# Critical exponents of the sub-Ohmic localisation transition

## 1. Model and premises

An electron tunnels between two sites of a defect, labelled $\sigma_z=\pm1$. Charge noise, represented by harmonic oscillators, shifts the site energies. With $\hbar=k_B=1$,

$$H=-\frac{\Delta}{2}\sigma_x-h\sigma_z+\frac{\sigma_z}{2}X+\sum_k\omega_k a_k^\dagger a_k,\qquad X=\sum_k\lambda_k(a_k+a_k^\dagger).$$

Here $\Delta$ is the tunnel splitting and $h$ is a static bias. The bath has coupling strength $\alpha$, cutoff $\omega_c$ and a sub-Ohmic spectrum, $0<s<1$:

$$J(\Omega)=\pi\sum_k\lambda_k^2\,\delta(\Omega-\omega_k)=2\pi\alpha\,\omega_c^{1-s}\Omega^s e^{-\Omega/\omega_c}.$$

The polarisation is $m=\langle\sigma_z\rangle$ and the susceptibility is $\chi=\partial m/\partial h$. The electron is *localised* if $m$ stays finite as $h\to0^+$ at $T=0$. Let $t\propto\alpha_c-\alpha$ measure the distance from the critical coupling $\alpha_c$, which depends on $\Delta$, and let $\xi$ be the correlation time. At $T=0$ the exponents are defined by

$$m\propto(-t)^\beta,\qquad \chi\propto t^{-\gamma},\qquad \xi\propto|t|^{-\nu}\qquad(h\to0),$$

$$m\propto h^{1/\delta},\qquad \chi(\omega)\propto|\omega|^{\eta-2}\qquad(t=0),$$

where $\omega$ is the frequency conjugate to imaginary time. The static susceptibility at $t=h=0$ and $T>0$ is called $\chi_c(T)$.

The derivation rests on three premises.

1. The transition is continuous. Its exponents do not change when the variable $\pm1$ is replaced by a continuous field with the same symmetry and the same long-time interaction.
2. The elimination of fast fluctuations can be expanded in the quartic coupling $u$ of that field. Where a small $u$ shrinks under rescaling, the transition is governed by the fixed point $u=0$.
3. Where a small $u$ grows, one interacting fixed point governs the transition, and the singular free energy depends on $t$, $h$ and $T$ alone. Near $s=1$ this is the fixed point found by expanding in the density of tunnelling events.

## 2. From the defect to an Ising chain

Write $Z=\mathrm{Tr}\,e^{-H/T}$ as a sum over paths $\sigma(\tau)=\pm1$, periodic in an imaginary time of length $L=1/T$. Cut this time into slices of width $a$. The matrix element of $e^{a\Delta\sigma_x/2}$ is $\cosh(a\Delta/2)$ between equal spins and $\sinh(a\Delta/2)$ between opposite spins. It is therefore proportional to $e^{C\sigma\sigma'}$, a nearest-neighbour Ising weight with $e^{-2C}=\tanh(a\Delta/2)$.

For a fixed path the bath force $X$ is Gaussian. The bath average of $\exp(-\frac12\int\sigma X\,d\tau)$ is then $e^{-S_B}$, with

$$S_B=-\frac18\iint d\tau\,d\tau'\,\sigma(\tau)K(\tau-\tau')\sigma(\tau'),\tag{1}$$

where $K$ is the time-ordered correlation function of $X$. At $T=0$ each oscillator contributes $\lambda_k^2e^{-\omega_k|\tau|}$, so

$$K(\tau)=\frac1\pi\int_0^\infty J(\Omega)e^{-\Omega|\tau|}d\Omega=\frac{2\alpha\,\Gamma(1+s)\,\omega_c^{1-s}}{(|\tau|+1/\omega_c)^{1+s}}.$$

The defect is thus equivalent to a ferromagnetic Ising chain whose coupling falls as $1/|\tau|^{1+s}$. Temperature sets the length of the chain.

## 3. The continuous action

The Fourier transform of $e^{-\Omega|\tau|}$ is $2\Omega/(\Omega^2+\omega^2)$, which gives

$$\tilde K(\omega)=\frac2\pi\int_0^\infty\frac{J(\Omega)\,\Omega}{\Omega^2+\omega^2}\,d\Omega .$$

At $T>0$ the same function is evaluated at the Matsubara frequencies $\omega_n=2\pi nT$. Subtract it from its static value and substitute $\Omega=|\omega|v$:

$$\tilde K(0)-\tilde K(\omega)=4\alpha\,\omega_c^{1-s}|\omega|^s\int_0^\infty\frac{v^{s-1}e^{-v|\omega|/\omega_c}}{1+v^2}\,dv .$$

For $|\omega|\ll\omega_c$ the integral tends to $\pi/[2\sin(\pi s/2)]$. By premise 1, replace $\sigma$ by a real field $\phi$ confined by a quartic potential. Collecting all frequency-independent quadratic terms in $r$ gives

$$S=\frac12\int\frac{d\omega}{2\pi}\left(r+A|\omega|^s\right)|\phi_\omega|^2+\int d\tau\left(\frac u4\phi^4-h\phi\right),\qquad A=\frac{\pi\alpha\,\omega_c^{1-s}}{2\sin(\pi s/2)}.\tag{2}$$

The nearest-neighbour coupling adds a term in $\omega^2$, whose ratio to $|\omega|^s$ vanishes as $\omega\to0$.

## 4. Rescaling and the exponent $\eta$

Eliminate the modes between $\omega_c/b$ and $\omega_c$ with a smooth cutoff, then rescale time as $\tau=b\tau'$. The eliminated modes lie away from $\omega=0$, where their propagator is smooth. Each order in $u$ therefore adds terms in $1,\omega^2,\omega^4,\dots$, and none of these can produce the cusp $|\omega|^s$. Hence $A$ receives no correction at any order.

The bath term scales as $b^{1-s}\phi^2$. Keeping it fixed requires

$$\phi=b^{-(1-s)/2}\phi'.$$

At criticality it follows that $\langle\phi(\tau)\phi(0)\rangle\propto|\tau|^{s-1}$. The Fourier transform is proportional to $|\omega|^{-s}$, so

$$\eta=2-s\qquad(0<s<1).$$

Inserting the rescaled field into the other terms of (2) gives

$$h'=b^{y_h}h,\quad y_h=\frac{1+s}{2},\qquad T'=bT,$$

and, near $u=0$,

$$r'=b^sr,\qquad u'=b^{2s-1}u.$$

A small $u$ shrinks for $s<1/2$ and grows for $s>1/2$. The two ranges are treated separately.

## 5. The range $0<s<1/2$

### Zero temperature

To first order in $u$, fluctuations shift the critical value of $r$ by an amount proportional to $\int d\omega\,|\omega|^{-s}$. The leading relative corrections to $t$ and $u$ contain $\int d\omega\,(t+A|\omega|^s)^{-2}$. For $s<1/2$ both integrals converge at low frequency, even at $t=0$, so they change the coefficients by finite amounts. From here on $t$ and $u$ denote the corrected coefficients.

The free energy of a uniform polarisation is $f=tm^2/2+um^4/4-hm$. The quartic term must be kept, because it limits $m$ when $t\le0$. Minimising gives

$$h=tm+um^3.$$

Three exponents follow:

- For $h=0$ and $t<0$, $m=\sqrt{-t/u}$, so $\beta=1/2$.
- For $t>0$ and small $h$, $\chi=1/t$, so $\gamma=1$.
- For $t=0$, $m=(h/u)^{1/3}$, so $\delta=3$.

For $t>0$ the dynamic susceptibility is $\chi(\omega)=1/(t+A|\omega|^s)$. Its two terms are equal at $|\omega|=1/\xi$, which gives

$$\xi=(A/t)^{1/s},\qquad \nu=1/s.\tag{3}$$

### Finite temperature

The time average $\phi_0$ of the field has $\omega_n=0$ and feels no restoring force from $A|\omega|^s$. Its weight is $\exp[-L(t\phi_0^2/2+u\phi_0^4/4-h\phi_0)]$, so $\chi=L\langle\phi_0^2\rangle$ at $h=0$. Substituting $\phi_0=(T/u)^{1/4}x$ gives

$$\chi=\frac{\Phi(z)}{\sqrt{uT}},\qquad z=\frac{t}{\sqrt{uT}},\qquad \Phi(z)=\frac{\int_0^\infty x^2e^{-zx^2/2-x^4/4}dx}{\int_0^\infty e^{-zx^2/2-x^4/4}dx}.$$

At $z=0$ both integrals are gamma functions, and

$$\chi_c=\frac{2\,\Gamma(3/4)}{\Gamma(1/4)}\,\frac{1}{\sqrt{uT}}\propto T^{-1/2}.\tag{4}$$

The modes with $n\ne0$ shift $t$ by $3u$ times the change of their variance from its value at $T=0$:

$$t_T=3u\left[T\sum_{n\ne0}\frac1{A|\omega_n|^s}-\int\frac{d\omega}{2\pi}\frac1{A|\omega|^s}\right].$$

With a common smooth cutoff far above $T$, the sum of $n^{-s}$ over $n\ge1$ minus its integral from zero is the Riemann zeta function $\zeta(s)$. The shift of $z$ is therefore

$$z_T=6\zeta(s)\,\rho,\qquad \rho=\frac{\sqrt{uT}}{A(2\pi T)^s}\propto T^{1/2-s}.\tag{5}$$

The ratio $\rho$ also compares the stiffness $u\phi_0^2\sim\sqrt{uT}$, which $\phi_0$ adds to these modes, with their smallest stiffness $A(2\pi T)^s$. For $s<1/2$ it vanishes as $T\to0$, so (4) is the low-temperature law.

## 6. The range $1/2<s<1$

The free energy is an action per unit time. By premise 3 its singular part obeys

$$f(t,h,T)=b^{-1}f\!\left(b^{1/\nu}t,\;b^{y_h}h,\;bT\right).$$

Each derivative with respect to $h$ brings a factor $b^{y_h}$. Thus $m$ carries the prefactor $b^{y_h-1}=b^{-(1-s)/2}$, and $\chi$ carries $b^{2y_h-1}=b^s$. The factor $b$ is free, so choose it to fix one argument at a time.

- At $t=T=0$, take $b=h^{-1/y_h}$. Then $m\propto h^{(1-s)/(1+s)}$, so $\delta=(1+s)/(1-s)$.
- At $t=h=0$, take $b=1/T$. Then $\chi_c\propto T^{-s}$.
- At $h=T=0$, take $b=|t|^{-\nu}$. Then $\beta=\nu(1-s)/2$ and $\gamma=s\nu$.

The plot below shows the exponents at $t=0$ against $s$ in both ranges: $1/\delta$, $2-\eta$ and the exponent $\theta$ in $\chi_c\propto T^{-\theta}$. For $s<1/2$, $1/\delta=1/3$ and $\theta=1/2$ are constant, and at $s=1/2$ they join the values $(1-s)/(1+s)$ and $s$ of the interacting fixed point continuously, with a kink. The line $2-\eta=s$ has no kink and coincides with $\theta$ only for $s\ge1/2$, where the critical susceptibility follows the same power of temperature as of frequency.

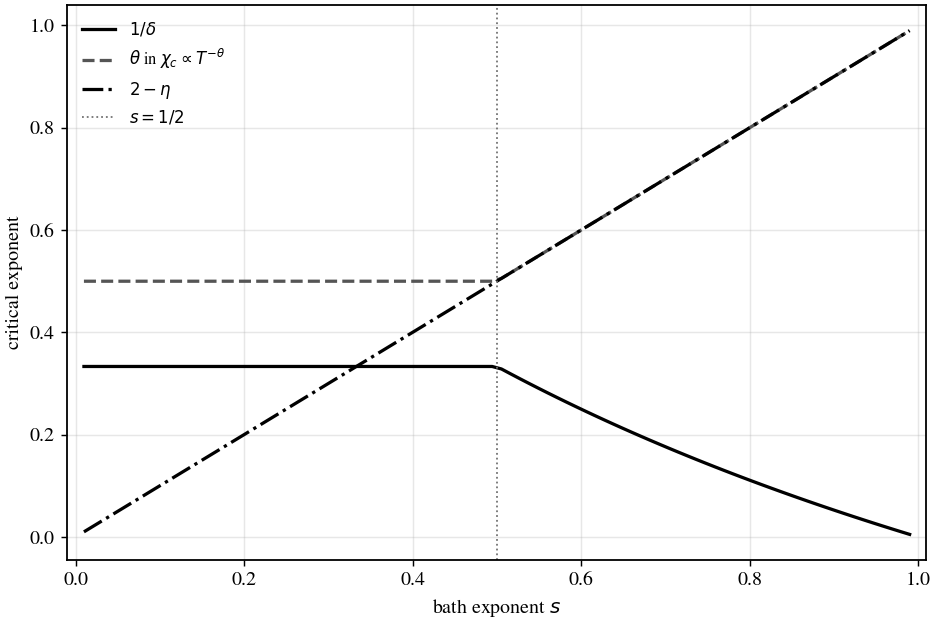

### The exponent $\nu$ as $s\to1$

Return to the Ising path and describe it by its flips at times $\tau_i$, with alternating signs $e_i=\pm1$. Then $d\sigma/d\tau=2\sum_ie_i\delta(\tau-\tau_i)$. Let $a$ be the smallest allowed separation, and give each flip the weight $y\,d\tau/a$, with $y\propto\Delta a$. Integrating (1) by parts in both times gives

$$S_B=-\sum_{i<j}e_ie_jV(|\tau_i-\tau_j|),\qquad V(\tau)=2\kappa\,\frac{(\tau/a)^{1-s}-1}{1-s},$$

with $\kappa=\alpha\,\Gamma(s)(\omega_ca)^{1-s}$. Here $V''=-K$ at long times, and the short-time contributions are absorbed in $y$ and in an additive constant.

Raising $a$ to $ae^{d\ell}$ has three effects.

1. Keeping the $\tau$-dependent part of $V$ fixed requires $d\kappa=(1-s)\kappa\,d\ell$.
2. This lowers $V$ by the constant $2\kappa\,d\ell$. The signs of $N$ flips sum to zero, so $\sum_{i<j}e_ie_j=-N/2$, and restoring the constant costs an action $\kappa\,d\ell$ per flip. The measure $d\tau/a$ supplies a factor $e^{d\ell}$, so $dy=(1-\kappa)y\,d\ell$.
3. Pairs of flips closer than the new cutoff are removed. To order $y^2$ there are $y^2d\ell/a$ of them per unit time, and each reverses the spin for a time $a$. The mean spin is multiplied by $1-2y^2d\ell$. Since (1) is bilinear in the spin, $\kappa$ is multiplied by $1-4y^2d\ell$.

Together these give

$$\frac{d\kappa}{d\ell}=\kappa\,(1-s-4y^2),\qquad \frac{dy}{d\ell}=(1-\kappa)\,y .$$

The fixed point is $\kappa_*=1$, $y_*=\sqrt{1-s}/2$. It moves to small $y$ as $s\to1$, as the expansion requires. Small deviations from it evolve with the matrix

$$\begin{pmatrix}0&-8y_*\\-y_*&0\end{pmatrix},$$

whose eigenvalues are $\pm\sqrt8\,y_*$. The growing deviation is $t$, which scales as $b^{1/\nu}$ with $b=e^\ell$. To leading order in $1-s$,

$$\frac1\nu=\sqrt{2(1-s)}.$$

## 7. Result

Under premises 1 to 3 the exponents are as follows.

| Quantity | $0<s<1/2$ | $1/2<s<1$ |
|---|---|---|
| $\eta$ | $2-s$ | $2-s$ |
| $1/\nu$ | $s$ | $\sqrt{2(1-s)}$ as $s\to1$ |
| $\beta$ | $1/2$ | $\nu(1-s)/2$ |
| $\gamma$ | $1$ | $s\nu$ |
| $\delta$ | $3$ | $(1+s)/(1-s)$ |
| $\chi_c$ | $\propto T^{-1/2}$ | $\propto T^{-s}$ |

## 8. Illustration: a charge defect in an oxide

Take a model two-site defect in an oxide, with an effective charge-noise bath of exponent $s$ = 0.1. By the fluctuation–dissipation theorem the noise spectrum is $J(\omega)\coth(\omega/2T)$. For $\omega\ll T,\omega_c$ it falls as $1/\omega^{1-s}$, with $1-s$ = 0.9. Section 5 applies and gives $\nu$ = 10, $\eta$ = 1.9, $\beta=1/2$, $\gamma=1$ and $\delta=3$.

Assume a cutoff energy $\hbar\omega_c$ = 100 meV, a coupling $\alpha$ = 0.01 and a corrected quartic coefficient $u$ = 5 meV, with $t$ set by tuning $\Delta$. The numbers below belong to this model. Equation (2) gives the energy scale $A\omega_c^s$ = 10.0 meV.

At $T=0$ the leading power laws give these values:

- At $t$ = 0.5 meV, $\chi$ = 2 meV⁻¹, and (3) gives $\xi$ = 0.0702 s. Halving $t$ doubles $\chi$ and multiplies $\xi$ by 1024.
- At the same distance on the localised side, $m$ = 0.316.
- At $t=0$, a bias $h$ = 0.01 meV produces $m$ = 0.126.

At $t=0$ and finite temperature, (4) and (5) give the following table. Its last column is the factor by which the thermal shift $z_T$ changes $\chi_c$.

| $T$ (K) | $\chi_c$ from (4) (meV⁻¹) | $\rho$ | $\Phi(z_T)/\Phi(0)$ |
|---|---|---|---|
| 0.16 | 2.57 | 0.0529 | 1.08 |
| 0.04 | 5.15 | 0.0304 | 1.05 |
| 0.01 | 10.3 | 0.0175 | 1.03 |

The ratio $\rho$ stays below a tenth and decreases on cooling. Cooling from 0.16 K to 0.01 K multiplies the critical susceptibility of the model defect by 4 according to the $T^{-1/2}$ law, and by 3.79 when the thermal shift is included.